# Peel equilibrium of a stuck beam under tension: a model with two basis functions

## 1. Premises and conventions

- A bridge of length $L$ is clamped at both ends, with its underside at height $h$ above a flat, rigid substrate. Its middle part is stuck to the substrate.
- The state is symmetric: two detached segments of length $s$ each, and a contact of length $L-2s$. The edge of the contact is the *peel front*.
- Forces, moments and energies are per unit width.
- The beam is uniform and linearly elastic, with thickness $d$ and plane-strain modulus $\bar E$. It bends as an Euler–Bernoulli beam with small slopes. Its bending stiffness is $D=\bar E d^3/12$.
- The tension $T=\sigma d>0$, with $\sigma$ the axial stress, is a dead load: it depends neither on the deflection nor on $s$. The contact transmits no axial force.
- Adhesion is reversible and has zero range. Separating a unit area costs the work $W>0$. No distributed load acts on a detached segment.

Take one segment. The coordinate $z$ runs from the anchor at $z=-s/2$ to the front at $z=s/2$. The height of the underside above the substrate is $w(z)$. Primes are derivatives along the beam.

A kink would cost infinite bending energy, so the slope is continuous at the front. The four end conditions are

$$w(-s/2)=h,\qquad w(s/2)=0,\qquad w'(\pm s/2)=0. \tag{1}$$

A deflected segment is longer than its projection by $\tfrac12\int w'^2\,dz$. Drawing in this length costs work against $T$. Adding the bending energy gives

$$U=\tfrac12 B[w,w],\qquad B[v,w]=\int_{-s/2}^{s/2}\left(D\,v''w''+T\,v'w'\right)dz. \tag{2}$$

Two integrations by parts give an identity used throughout:

$$B[v,w]=\Big[D\,w''v'+(Tw'-Dw''')\,v\Big]_{-s/2}^{s/2}+\int_{-s/2}^{s/2}v\,\left(Dw''''-Tw''\right)dz. \tag{3}$$

Measured from the straight, free bridge, the total energy is

$$\mathcal E(s)=2U(s)-W(L-2s).$$

Define the energy release rate $G=-dU/ds$ at fixed $h$, $D$ and $T$. Then $d\mathcal E/ds=2(W-G)$, and **peel equilibrium** means $G=W$. For $G>W$ the energy falls when the detached segments grow.

Abbreviations:

$$\ell=\sqrt{D/T},\qquad k=1/\ell,\qquad u=ks=s\sqrt{T/D}.$$

## 2. The two basis functions

By (3), $U$ is stationary under variations that respect (1) when

$$Dw''''-Tw''=0. \tag{4}$$

The solutions of (4) are spanned by $1$, $z$, $\cosh kz$ and $\sinh kz$. The conditions (1) are odd about the midpoint $z=0$, $w=h/2$. So keep the odd pair, $z$ and $\sinh kz$, for $w-h/2$.

Two conditions remain: the height and the slope at one end. Neither function alone can meet both, since the slope of neither has a zero. The model therefore keeps both, in the combinations

- **tilt:** the straight line $z$;
- **flexure:** the function

$$g(z)=s\,\frac{\sinh kz-(2z/s)\sinh(u/2)}{u\cosh(u/2)-2\sinh(u/2)}. \tag{5}$$

The denominator is positive because $\tanh y<y$ for $y>0$. The flexure function leaves the ends in place and turns each through unit angle:

$$g(\pm s/2)=0,\qquad g'(\pm s/2)=1,\qquad g''(\pm s/2)=\pm\frac{f(u)}{s}.$$

Here

$$f(u)=\frac{u^2\tanh(u/2)}{u-2\tanh(u/2)}=\frac{u^2}{p(u)},\qquad p(u)=u\coth(u/2)-2. \tag{6}$$

The model profile is

$$w(z)=\frac h2+a\,z+b\,g(z).$$

Its two coordinates are the chord slope $a$ and the end rotation $b$ relative to the chord.

## 3. Solution of the model

The stiffness matrix has three independent elements.

- Tilt with tilt: the line has no curvature, so $B[z,z]=Ts$.
- Tilt with flexure: $B[z,g]=T\int g'\,dz=0$, because $g$ vanishes at both ends.
- Flexure with flexure: $g$ solves (4) and vanishes at the ends, so (3) leaves $B[g,g]=D\,[g''g']_{-s/2}^{s/2}=2Df/s$.

The matrix is diagonal:

$$U=\frac12\begin{pmatrix}a&b\end{pmatrix}\begin{pmatrix}Ts&0\\0&2c\end{pmatrix}\begin{pmatrix}a\\b\end{pmatrix},\qquad c=\frac{D f(u)}{s}. \tag{7}$$

This is the energy of a straight link under tension, $\tfrac12Tsa^2$, plus two hinge springs of stiffness $c$, each storing $\tfrac12cb^2$.

The height conditions in (1) give $a=-h/s$. The slope conditions give $a+b=0$, so $b=h/s$. Hence

$$w=\frac h2+\frac hs\,\big[g(z)-z\big],\qquad w'=-hk\,\frac{\cosh(u/2)-\cosh kz}{u\cosh(u/2)-2\sinh(u/2)}. \tag{8}$$

The slope is negative inside the segment. The profile falls monotonically from $h$ to $0$ and does not penetrate the substrate. It is steepest at $z=0$.

The curvature at the front, taken on the detached side, is

$$K=w''(s/2)=\frac{h}{s^2}\,f(u). \tag{9}$$

The hinge moment $cb$ equals the bending moment $DK$. The stored energy is

$$U(s)=\frac{Th^2}{2s}+\frac{Dh^2}{s^3}\,f(u). \tag{10}$$

## 4. Peel condition of the model

**Release rate.** Differentiate (10), using $du/ds=u/s$ and writing $f_u=df/du$:

$$G=\frac{Th^2}{2s^2}+\frac{Dh^2}{s^4}\,(3f-uf_u)=\frac{Dh^2}{s^4}\left(\frac{u^2}{2}+3f-uf_u\right). \tag{11}$$

The derivative of $\coth(u/2)$ is $\tfrac12[1-\coth^2(u/2)]$. With $u\coth(u/2)=p+2$ this gives

$$u\,p_u=(p+2)+\frac{u^2}{2}-\frac{(p+2)^2}{2}=\frac{u^2}{2}-p-\frac{p^2}{2}.$$

Insert this in $uf_u=2f-u^2(up_u)/p^2$. The result is a Riccati equation for $f$:

$$u f_u=3f+\frac{u^2-f^2}{2}. \tag{12}$$

The bracket in (11) thus equals $f^2/2$, and by (9) $G=DK^2/2$. Peel equilibrium reads

$$\boxed{\,W=\frac{DK^2}{2},\qquad K=\frac{h}{s^2}\,\frac{u^2\tanh(u/2)}{u-2\tanh(u/2)},\qquad u=s\sqrt{T/D}\,} \tag{13}$$

The link supplies the fraction $u^2/f^2$ of $G$. The hinges supply the rest.

**Detached length for given $W$.** Equation (13) fixes the front curvature at $\sqrt{2W/D}$, whatever $h$ and $T$ are. Since $K=hk^2/p$, the equilibrium is one equation with one parameter:

$$u\coth(u/2)-2=\Lambda,\qquad \Lambda=\frac{hT}{\sqrt{2WD}}. \tag{14}$$

**Uniqueness and stability.** The left side is $p(u)$, with derivative

$$p_u=\frac{\sinh u-u}{2\sinh^2(u/2)}>0.$$

It rises from $0$ at $u\to0$ to infinity. So (14) has one root for each $\Lambda>0$. The release rate $G\propto p^{-2}$ decreases with $s$, and $d^2\mathcal E/ds^2=-2\,dG/ds>0$. The root is the minimum of $\mathcal E(s)$.

## 5. Comparison with the general statement

The general statement concerns all profiles of finite energy that obey (1). It has two parts: the profile of least energy has the front curvature (9), and its release rate is $DK^2/2$.

### No further basis function lowers the energy

Write any such profile as $w+\eta$, with $w$ from (8). Then $\eta$ and $\eta'$ vanish at both ends. Put $v=\eta$ in (3). The boundary term vanishes by these end values, and the integral vanishes by (4). So $B[\eta,w]=0$ and

$$U[w+\eta]=U[w]+\tfrac12B[\eta,\eta].$$

The last term is positive unless $\eta=0$. The two-function profile is therefore the unique minimiser, and (9) and (10) are exact under the premises of Section 1.

### The front condition without the explicit profile

Use $x=z+s/2$, so that the anchor stays at $x=0$. Take a smooth family of profiles, one for each $s$, all obeying (1). Move the front by $\delta s$, and let $\delta w$ be the change of the profile at fixed $x$.

At the anchor $\delta w=\delta w'=0$. Height and slope must vanish at the new front. To first order this requires

$$\delta w(s)=-w'(s)\,\delta s=0,\qquad \delta w'(s)=-K\,\delta s.$$

The energy changes in two ways.

1. The added length carries the energy density at the front. There $w'=0$, so the contribution is $\tfrac12DK^2\,\delta s$.
2. The change of shape contributes $B[\delta w,w]$. By (3) its boundary term is $DK\,\delta w'(s)=-DK^2\,\delta s$.

The sum is

$$\delta U=-\tfrac12DK^2\,\delta s+\int_0^s\delta w\,\left(Dw''''-Tw''\right)dx. \tag{15}$$

For a solution of (4) the integral is zero, and $G=DK^2/2$. The tension has no term of its own because the slope vanishes at the front. It enters through the value of $K$. The Riccati equation (12) is this general condition written for the model.

### The same energy from a complete basis

The slope vanishes at both ends and has the mean $-h/s$. Expand it in a Fourier series:

$$w'=-\frac hs+\sum_{n\ge1}\left(A_n\cos q_nx+C_n\sin q_nx\right),\qquad q_n=\frac{2\pi n}{s}.$$

The end conditions become the single constraint $\sum_nA_n=h/s$. Orthogonality gives

$$U=\frac{Th^2}{2s}+\frac s4\sum_{n\ge1}\left(T+Dq_n^2\right)\left(A_n^2+C_n^2\right).$$

The $C_n$ are unconstrained and vanish at the minimum. A Lagrange multiplier gives $A_n\propto1/(T+Dq_n^2)$. With $N$ cosines kept, the minimum has the form (10), with $f$ replaced by $f_N$:

$$\frac1{f_N}=\sum_{n=1}^{N}\frac{4}{u^2+4\pi^2n^2}. \tag{16}$$

The partial-fraction expansion $\coth y=1/y+\sum_{n\ge1}2y/(y^2+\pi^2n^2)$, taken at $y=u/2$, shows that the full sum is $p/u^2=1/f$. Two consequences follow.

- Every term is positive, so $f_N>f$ for finite $N$. The Fourier basis needs infinitely many terms to reach the energy that tilt and flexure give with two.
- Every term decreases with $u$, so $f$ increases. At $u=0$ the full sum is $\pi^{-2}\sum n^{-2}=1/6$. Hence $f>6$ for $u>0$.

## 6. Limits and bounds

**Bending, $u\to0$.** Insert $f=6+f_2u^2+\dots$ in (12). The terms in $u^2$ give $2f_2=3f_2+\tfrac12-6f_2$, so $f_2=1/10$. Then

$$W=\frac{Dh^2}{s^4}\left[18+\frac35u^2+O(u^4)\right]\;\longrightarrow\;\frac{18Dh^2}{s^4}. \tag{17}$$

The limiting law gives the detached length

$$s_b=\left(\frac{18Dh^2}{W}\right)^{1/4}=\ell\sqrt{6\Lambda}.$$

**Tension, $u\to\infty$.** With $K=hk^2/p$, equation (13) takes the form

$$W=\frac{Th^2}{2\,[\,s\coth(u/2)-2\ell\,]^2}\;\longrightarrow\;\frac{Th^2}{2s^2}. \tag{18}$$

Here $f/u\to1$, so the link supplies the whole release rate in the limit. The limiting law gives

$$s_t=h\sqrt{\frac{T}{2W}}=\ell\Lambda.$$

The two limiting lengths are equal at $\Lambda=6$.

**Bounds.** Three inequalities hold for $u>0$:

- $p<u^2/6$, because $f>6$;
- $p<u$, because $p-u=2u/(e^u-1)-2<0$;
- $p>u-2$, because $\coth(u/2)>1$.

Setting $p=\Lambda$ in each gives

$$\max(s_b,s_t)<s<s_t+2\ell. \tag{19}$$

Each limiting law underestimates the detached length for a given $W$. For a given $s$, each underestimates $W$: the bending law by the factor $36/f^2$, the tension law by the factor $u^2/f^2$.

Compared with the limiting lengths $s_b$ and $s_t$, the root of (14) lies above both at every $\Lambda$, as the figure shows with all lengths in units of $\ell$. It follows $s_b$ for small $\Lambda$, while for large $\Lambda$ it merges with the upper bound $s_t+2\ell$ well before $s_t$ alone becomes accurate. At $\Lambda=6$, where the two limiting laws cross, each falls short of $s$ by 25 %.

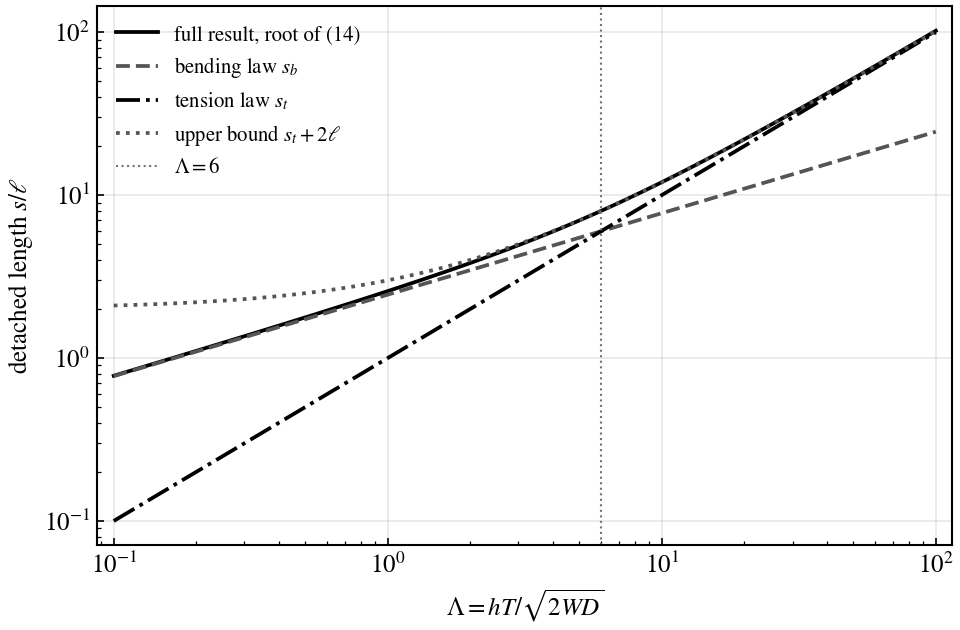

## 7. Why the flexure function must be hyperbolic

Replace $g$ by its limit for $u\to0$, the cubic

$$g_0=\frac{2z^3}{s^2}-\frac z2.$$

It has the same end values and end slopes as $g$, so again $a=-h/s$ and $b=h/s$. The integrals are $\int g_0''^2\,dz=12/s$ and $\int g_0'^2\,dz=s/5$. They give

$$U_c=\frac{6Dh^2}{s^3}+\frac{3Th^2}{5s},\qquad G_c=-\frac{dU_c}{ds}=\frac{18Dh^2}{s^4}+\frac{3Th^2}{5s^2}. \tag{20}$$

- $G_c$ agrees with (17) through order $u^2$.
- For $u\to\infty$ it is $6/5$ of the limit (18).
- The front curvature of the cubic is $K_c=6h/s^2$ at any tension. So $DK_c^2/2$ lacks the second term of $G_c$, and the relation $G=DK^2/2$ fails for $T>0$.

The missing term is the integral in (15). The cubic has $w''''=0$ but $w''\ne0$, so it does not solve (4). The integral equals $-3Th^2\,\delta s/(5s^2)$.

The condition $G_c=W$ is a quadratic equation in $s^2$. Its positive root is

$$s_c^2=\frac35s_t^2+\sqrt{\frac9{25}s_t^4+s_b^4}. \tag{21}$$

## 8. Consequences for the whole bridge

**Existence of the stuck state.** The root $s$ of (14) leaves a contact of positive length if $L>2s$. In a shorter bridge $G>W$ at every contact length, and the contact peels away completely.

**Stuck against free.** Equations (6) and (10) combine to $U=Th^2\coth(u/2)/(2\ell p)$. At equilibrium $W=Th^2/(2\ell^2p^2)$ and $\ell p=s_t$, so $U/W=s_t\coth(u/2)$. The total energy is then

$$\mathcal E=W(L_*-L),\qquad L_*=2s+2s_t\coth(u/2). \tag{22}$$

For $2s<L<L_*$ the stuck state is a local minimum above the free state. For $L>L_*$ it lies below the free state. The threshold $L_*$ tends to $8s/3$ in the bending limit and to $4s$ in the tension limit.

**Length drawn in.** The profile (8) makes $U$ stationary, so its change with $T$ does not contribute to $\partial U/\partial T$ at fixed $s$. By (2) this derivative is the excess length $\Delta s$ of the segment. From (10), with $\partial u/\partial T=u/(2T)$,

$$\Delta s=\frac12\int_{-s/2}^{s/2}w'^2\,dz=\frac{h^2}{2s}\left(1+\frac{f_u}{u}\right). \tag{23}$$

The dead load supplies this length at constant stress. If both ends of the segment were held axially, the same profile would carry the added stress $\Delta\sigma=\bar E\,\Delta s/s$. The premise of fixed $T$ sets this addition to zero.

## 9. Numbers for a model polysilicon bridge

The thickness is $d$ = 2 µm and the tensile stress is $\sigma$ = 20 MPa. Four further values are assumed parameters, so the results are those of the model:

- plane-strain modulus $\bar E$ = 170 GPa;
- height $h$ = 0.5 µm;
- work of adhesion $W$ = 1 mJ/m²;
- bridge length $L$ = 600 µm.

**Scales.** The bending stiffness is $D$ = 1.13 × 10⁻⁷ N m and the tension is $T$ = 40 N/m. They give $\ell$ = 53.2 µm and $\Lambda$ = 1.328.

**Equilibrium.** The root of (14) is $u$ = 3.018, where $f$ = 6.857. The detached length is $s$ = 160.7 µm. It lies between the bounds (19), which are 150.3 µm and 177.2 µm.

**The two coordinates.** They are $b=-a$ = 0.00311. The steepest slope, from (8), has magnitude 0.00451. The hinge stiffness is $c$ = 4.84 mN per radian.

**Energy.** The link stores 31.1 nJ/m and the two hinges together store 46.9 nJ/m. The sum is $U$ = 78.0 nJ/m.

**Release rate by two routes.**

- From the energy, (11): the link gives 0.194 mJ/m² and the hinges give 0.806 mJ/m². The sum is 1.000 mJ/m².
- From the curvature, (9): $K$ = 132.8 m⁻¹, so $DK^2/2$ = 1.000 mJ/m².

Both equal $W$. Applied to the same $s$, the bending law returns 76.6 % of $W$ and the tension law returns 19.4 %.

**Fourier basis.** At this $u$, equation (16) gives $f_N$ = 12.15 for one cosine, 7.342 for ten and 6.953 for fifty. The two-function value is 6.857.

**Whole bridge.** The contact is 278.7 µm long. The threshold (22) is $L_*$ = 477.3 µm, which is less than $L$. The stuck state lies below the free state by 123 nJ/m.

**Other adhesion values.** The table keeps $D$, $T$ and $h$ and varies the assumed $W$. Each row presupposes a bridge longer than its own $2s$.

| $W$ (mJ/m²) | $\Lambda$ | $u$ | $s$ (µm) | $s_b$ (µm) | $s_t$ (µm) | $s_c$ (µm) | $\Delta\sigma/\sigma$ (%) |
|---|---|---|---|---|---|---|---|
| 0.01 | 13.3 | 15.3 | 813.6 | 475.2 | 707.1 | 821.9 | 0.17 |
| 0.1 | 4.20 | 6.18 | 328.7 | 267.2 | 223.6 | 327.8 | 1.1 |
| 1 | 1.33 | 3.02 | 160.7 | 150.3 | 70.7 | 160.6 | 4.8 |
| 10 | 0.420 | 1.62 | 86.3 | 84.5 | 22.4 | 86.3 | 17 |

- In the first row $\Lambda>6$, and $s_t$ is the closer of the two limiting lengths. In the other rows $\Lambda<6$, and $s_b$ is the closer.
- The stress $\Delta\sigma$ that the fixed-tension premise omits grows from row to row as the segment shortens.
- The cubic length $s_c$ lies within 2 % of $s$ in all four rows. It is above $s$ in the first row and below $s$ in the second. The cubic bounds the energy from above, by Section 5, but it gives no bound on the detached length.